# Dislocation density through a thick GaN boule: the inverse-thickness law

## Problem

A GaN boule grows by hydride vapour epitaxy on a seed whose surface is crossed by 10⁶ threading dislocations per cm$^2$. The boule reaches a thickness of 5 mm. Treat it with the following model.

- The thickness $h$ is counted from the seed surface, and $\rho(h)$ is the number of dislocation lines that cross unit area of the growth surface at thickness $h$.
- With every line directed upwards, its Burgers vector is either $+\mathbf b$ or $-\mathbf b$. The densities of the two kinds are $\rho_+$ and $\rho_-$, with $\rho=\rho_++\rho_-$.
- Each line leans away from the growth normal. Its crossing point shifts sideways by $s$ per unit of added thickness, with an assumed slope $s$ = 0.4. The directions of lean are spread uniformly around the normal.
- Two lines of opposite kind join and end when their crossing points come within an assumed capture radius $r$ = 200 nm. Other encounters change nothing.
- At every thickness the positions and directions of the lines are uncorrelated. No line starts inside the boule or leaves through its side.

Find:

**(a)** the rate law for $\rho$ and its coefficient $C$, with $\rho_+=\rho_-$;

**(b)** the density at the top of the boule;

**(c)** the error made there by the short form $\rho=1/(Ch)$, and the thickness at which this error falls to 5 %;

**(d)** the density at the top if one kind of line outnumbers the other on the seed by an assumed 10 % of the total density.

## Solution, in office hours

### (a) The rate law

**Student:** I would start with $d\rho/dh=-k\rho$. Each line has some chance of ending in each micrometre, so the loss is proportional to the number of lines.

**Lecturer:** What does a line need in order to end in this model?

**Student:** A partner of the opposite kind within $r$.

**Lecturer:** So its chance of ending is proportional to the density of partners. Your $k$ contains a density, and the loss becomes quadratic. Let us find the coefficient. Sit on the crossing point of one "+" line and watch a "−" line. Let $g$ be the sideways shift of the second point relative to yours, per unit thickness. While the surface rises by $dh$, that point moves by $g\,dh$. Where must it start to be newly captured?

**Student:** Its path has to enter my circle of radius $r$. The sideways offset of the path from my point must lie between $-r$ and $r$. For each such offset, the starting points that get captured fill a stretch of length $g\,dh$ in front of the circle. The area is $2rg\,dh$.

**Lecturer:** Then the expected number of captures for your line is $2r\bar g\,\rho_-\,dh$, where $\bar g$ is the mean of $g$ over the directions of lean. There are $\rho_+$ lines like yours per unit area, so the number of joining events per unit area is

$$dN=2r\bar g\,\rho_+\rho_-\,dh .$$

**Student:** You have counted each pair twice. There should be a factor one half.

**Lecturer:** The half belongs to a count in which both partners take a turn as the observer. Here the observer is the "+" line in every pair, so each pair appears once. What does one event do to $\rho$?

**Student:** It removes two lines. So $d\rho=-2\,dN=-4r\bar g\,\rho_+\rho_-\,dh$. With $\rho_+=\rho_-=\rho/2$ this gives

$$\frac{d\rho}{dh}=-C\rho^2,\qquad C=r\bar g .$$

For $\bar g$ I would take $\sqrt2\,s$. Two shifts of length $s$ in random directions are at right angles on average.

**Lecturer:** That is the root mean square. For an angle $\varphi$ between the two directions of lean, the relative shift is

$$g=s\sqrt{(1-\cos\varphi)^2+\sin^2\varphi}=2s\sin\frac{\varphi}{2},\qquad 0\le\varphi\le2\pi .$$

The mean of $g^2$ is indeed $2s^2$. The captured area, however, is linear in $g$, so the plain mean enters:

$$\bar g=\frac{1}{2\pi}\int_0^{2\pi}2s\sin\frac{\varphi}{2}\,d\varphi=\frac{4s}{\pi}.$$

Your choice would make $C$ too large by a factor of 1.11.

**Student:** Then $C=4rs/\pi$. With the assumed values, $C$ = (4/π) × 200 nm × 0.4 = 102 nm. A rate coefficient in nanometres looks wrong to me.

**Lecturer:** Check it against the rate law. The left side is a density per length, in cm$^{-3}$. The square of the density is in cm$^{-4}$. What must $C$ carry?

**Student:** Centimetres. So it is a length, and here it equals 1.02 × 10⁻⁵ cm.

I have another objection. If the positions are uncorrelated, some opposite lines already lie within $r$ of each other on the seed. Your strip argument misses them.

**Lecturer:** Estimate their number. The circle around one line has the area $\pi r^2$, and the opposite kind has the density $\rho_0/2$, where $\rho_0$ is the density on the seed.

**Student:** The expected number of such partners is $\pi r^2\rho_0/2$ = 6.28 × 10⁻⁴, which is below one in a thousand. I accept that we start the count without them.

### (b) The density at the top

**Lecturer:** Now integrate the rate law.

**Student:** I separate the variables:

$$\int_{\rho_0}^{\rho}\frac{d\rho'}{\rho'^2}=-C\int_0^h dh'
\quad\Longrightarrow\quad
\frac1\rho=\frac1{\rho_0}+Ch
\quad\Longrightarrow\quad
\rho(h)=\frac{\rho_0}{1+C\rho_0h}.$$

The reciprocal density grows linearly with thickness.

**Lecturer:** Put in the full thickness $H$ = 5 mm, with units.

**Student:** First the dimensionless group:

$C\rho_0H$ = 1.02 × 10⁻⁵ cm × 10⁶ cm$^{-2}$ × 0.500 cm = 5.09.

Then

$\rho(H)$ = 10⁶ cm$^{-2}$ / (1 + 5.09) = **1.64 × 10⁵ cm$^{-2}$**.

That disappoints me. The density halves when $C\rho_0h=1$, which happens at

$h^*=1/(C\rho_0)$ = 0.982 mm.

The boule contains 5.09 such thicknesses. If each one halves the density, I get 2.93 × 10⁴ cm$^{-2}$ at the top.

**Lecturer:** You have gone back to $d\rho/dh=-k\rho$, for which the halving thickness is constant. Use your linear law for $1/\rho$ instead. How much thickness does the second halving take?

**Student:** The first halving takes $1/\rho$ from $1/\rho_0$ to $2/\rho_0$. The second takes it from $2/\rho_0$ to $4/\rho_0$. That is twice the increase, so it needs $2h^*$. The third needs $4h^*$.

**Lecturer:** Each halving doubles the thickness needed for the next, because the partners have become half as dense. Your repeated halving underestimates the top density by a factor of 5.60.

**Student:** Then I have a way around it. I stop halfway, cut off the top, polish it and use it as a new seed. The growth starts again at $h=0$, where the density falls fastest.

**Lecturer:** Work it out. Grow $h_1$, take the density there as the new starting density, and grow $h_2$ with the same $C$.

**Student:** After the first run, $1/\rho_1=1/\rho_0+Ch_1$. After the second,

$$\frac1{\rho_2}=\frac1{\rho_1}+Ch_2=\frac1{\rho_0}+C(h_1+h_2).$$

That is the result of one uninterrupted run. The restart gains nothing in this model.

**Lecturer:** The rate depends on the density at the surface, and cutting the crystal leaves that density unchanged. The fast fall at $h=0$ came from the high density of the first seed.

### (c) The short form

**Student:** I could have saved all this work. For large $h$ the 1 in the denominator drops out, and $\rho\to1/(Ch)$. The boule forgets its seed. At the top I get

$1/(CH)$ = 1/(1.02 × 10⁻⁵ cm × 0.500 cm) = 1.96 × 10⁵ cm$^{-2}$.

**Lecturer:** Compare it with the full result.

**Student:** It is higher. The ratio is

$$\frac{1/(Ch)}{\rho(h)}=\frac{1+C\rho_0h}{C\rho_0h}=1+\frac{h^*}{h},$$

so the short form is too high by $h^*/H$ = 0.982 mm / 5 mm = **19.6 %**.

**Lecturer:** Now tabulate both forms lower in the boule.

| $h$ (mm) | $\rho(h)$ (cm$^{-2}$) | $1/(Ch)$ (cm$^{-2}$) | ratio |
|---|---|---|---|
| 0.500 | 6.63 × 10⁵ | 1.96 × 10⁶ | 2.96 |
| 1 | 4.95 × 10⁵ | 9.82 × 10⁵ | 1.98 |
| 2 | 3.29 × 10⁵ | 4.91 × 10⁵ | 1.49 |
| 5 | 1.64 × 10⁵ | 1.96 × 10⁵ | 1.20 |

**Student:** In the first row the short form exceeds the density of the seed itself. That is impossible, since no line starts inside the boule.

**Lecturer:** It happens for every $h<h^*$, because $1/(Ch)>\rho_0$ is the same condition as $C\rho_0h<1$. So the phrase "thick layer" needs a yardstick, and the yardstick is $h^*$. Where does the error fall to 5 %?

**Student:** I set $h^*/h$ equal to 5 %. This gives $h$ = 0.982 mm / 0.05 = **19.6 mm**, well beyond the top of our boule.

Still, the boule has forgotten most of its seed. So I can buy a cheap one.

**Lecturer:** Test that in both directions. Take one seed with ten times the density and another with a tenth of it, and grow 5 mm on each.

**Student:** I use the full formula with the same $C$ and $H$:

- seed density $10\rho_0$: $\rho(H)$ = 1.93 × 10⁵ cm$^{-2}$;
- seed density $\rho_0$: $\rho(H)$ = 1.64 × 10⁵ cm$^{-2}$;
- seed density $\rho_0/10$: $\rho(H)$ = 6.63 × 10⁴ cm$^{-2}$.

The worse seed raises the top density by a factor of 1.17. The better seed lowers it by a factor of 2.48. Why is this so lopsided?

**Lecturer:** Look at $1/\rho=1/\rho_0+CH$. Both terms on the right are positive, so $\rho(H)$ stays below $1/(CH)$ for every seed. A worse seed can push the density towards that ceiling but not through it. A seed with a density below $1/(CH)$, such as your cleaner one, makes $1/\rho_0$ the larger term, and then the top density stays above half the seed density.

**Student:** So the boule forgets a bad seed and remembers a good one.

**Lecturer:** For small changes you can put a number on the memory. Differentiate the logarithm:

$$\frac{d\ln\rho(H)}{d\ln\rho_0}=\frac{1}{1+C\rho_0H}.$$

**Student:** For our seed this is 1/(1 + 5.09) = 0.164. A seed that is better by one percent gives a top that is better by 0.164 percent.

### (d) Unequal numbers of the two kinds

**Student:** Now I doubt the premise $\rho_+=\rho_-$. Suppose the seed has more lines of one kind. The surplus lines can never all find partners.

**Lecturer:** Then follow the surplus. Call it $\delta=\rho_+-\rho_-$, and let "+" be the more frequent kind. What does one joining event do to $\delta$?

**Student:** It removes one line of each kind, so $\delta$ stays constant through the whole boule. Since $\rho=\delta+2\rho_-$, the density cannot fall below $\delta$.

**Lecturer:** Go back to the rate before we set the two densities equal.

**Student:** It was $d\rho/dh=-4C\rho_+\rho_-$, with $C=r\bar g$. I insert $\rho_\pm=(\rho\pm\delta)/2$:

$$\frac{d\rho}{dh}=-C\,(\rho^2-\delta^2).$$

The coefficient is the same as before, since the directions of lean are still uniform.

**Lecturer:** To integrate, use

$$\frac{1}{\rho^2-\delta^2}=\frac{1}{2\delta}\left(\frac{1}{\rho-\delta}-\frac{1}{\rho+\delta}\right).$$

**Student:** The logarithms combine to

$$\frac{1}{2\delta}\ln\frac{\rho-\delta}{\rho+\delta}=\frac{1}{2\delta}\ln\frac{\rho_0-\delta}{\rho_0+\delta}-Ch .$$

I call the fraction $q=(\rho-\delta)/(\rho+\delta)$ and solve for the density:

$$q(h)=\frac{\rho_0-\delta}{\rho_0+\delta}\,e^{-2C\delta h},\qquad \rho(h)=\delta\,\frac{1+q(h)}{1-q(h)} .$$

As $h$ grows, $q$ goes to zero and $\rho$ goes to $\delta$, as it should.

**Lecturer:** Now the numbers.

**Student:** The surplus is $\delta$ = 10 % of 10⁶ cm$^{-2}$ = 1.00 × 10⁵ cm$^{-2}$. The exponent is

$2C\delta H$ = 2 × 1.02 × 10⁻⁵ cm × 1.00 × 10⁵ cm$^{-2}$ × 0.500 cm = 1.02.

This gives $q(H)$ = 0.295, and

$\rho(H)$ = 1.00 × 10⁵ cm$^{-2}$ × (1 + 0.295)/(1 − 0.295) = **1.84 × 10⁵ cm$^{-2}$**.

That is higher than the balanced result by a factor of 1.12. The correction is modest, so I could leave it out for thicker boules too.

**Lecturer:** Find the thickness at which the short form $1/(Ch)$ drops to the floor $\delta$.

**Student:** That is $h=1/(C\delta)$ = 9.82 mm. Beyond it, the short form predicts fewer lines than the surplus alone supplies. And this thickness is smaller than the 19.6 mm at which I wanted to start trusting the short form.

**Lecturer:** So state the conditions for $\rho\approx1/(Ch)$ in this model.

**Student:** The thickness must be large against $1/(C\rho_0)$, so that the seed density drops out. It must also be small against $1/(C\delta)$, so that the surplus does not yet show. Both conditions can hold together when $\delta\ll\rho_0$. With $\delta=0$ the second condition disappears, and the inverse-thickness law is the limit for large $h$.

The dislocation density $\rho$ is plotted against thickness, continued beyond the top of the boule, for $\rho_0$ = 10⁶ cm$^{-2}$ and $C$ = 102 nm, with equal numbers of the two kinds and with a surplus of 10 %. For equal numbers the curve bends down from the seed density around $1/(C\rho_0)$ and then approaches the short form. With the surplus it levels off at $\delta$, while the short form keeps falling and drops below this floor at $1/(C\delta)$.

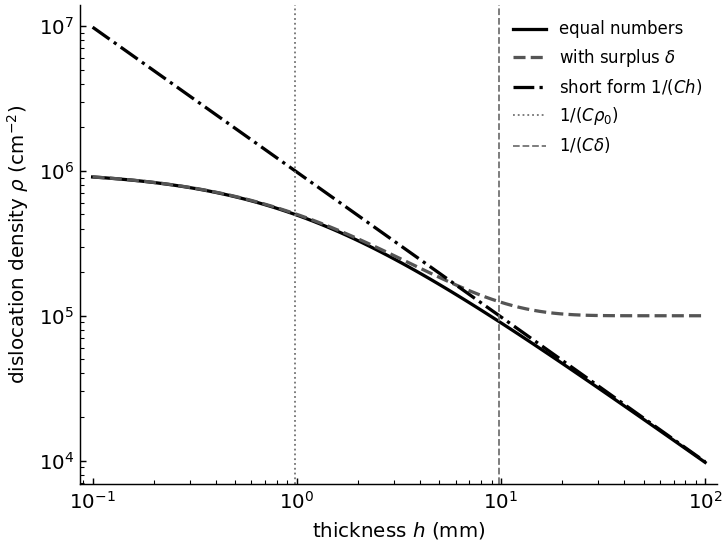

## Results for the model boule

| quantity | value |
|---|---|
| coefficient $C=4rs/\pi$ | 102 nm |
| thickness $h^*=1/(C\rho_0)$ that halves the density | 0.982 mm |
| density at 5 mm, equal numbers | 1.64 × 10⁵ cm$^{-2}$ |
| short form $1/(CH)$ | 1.96 × 10⁵ cm$^{-2}$ |
| thickness for a 5 % error of the short form | 19.6 mm |
| density at 5 mm, surplus of 10 % | 1.84 × 10⁵ cm$^{-2}$ |

These values rest on the assumed slope, capture radius and surplus.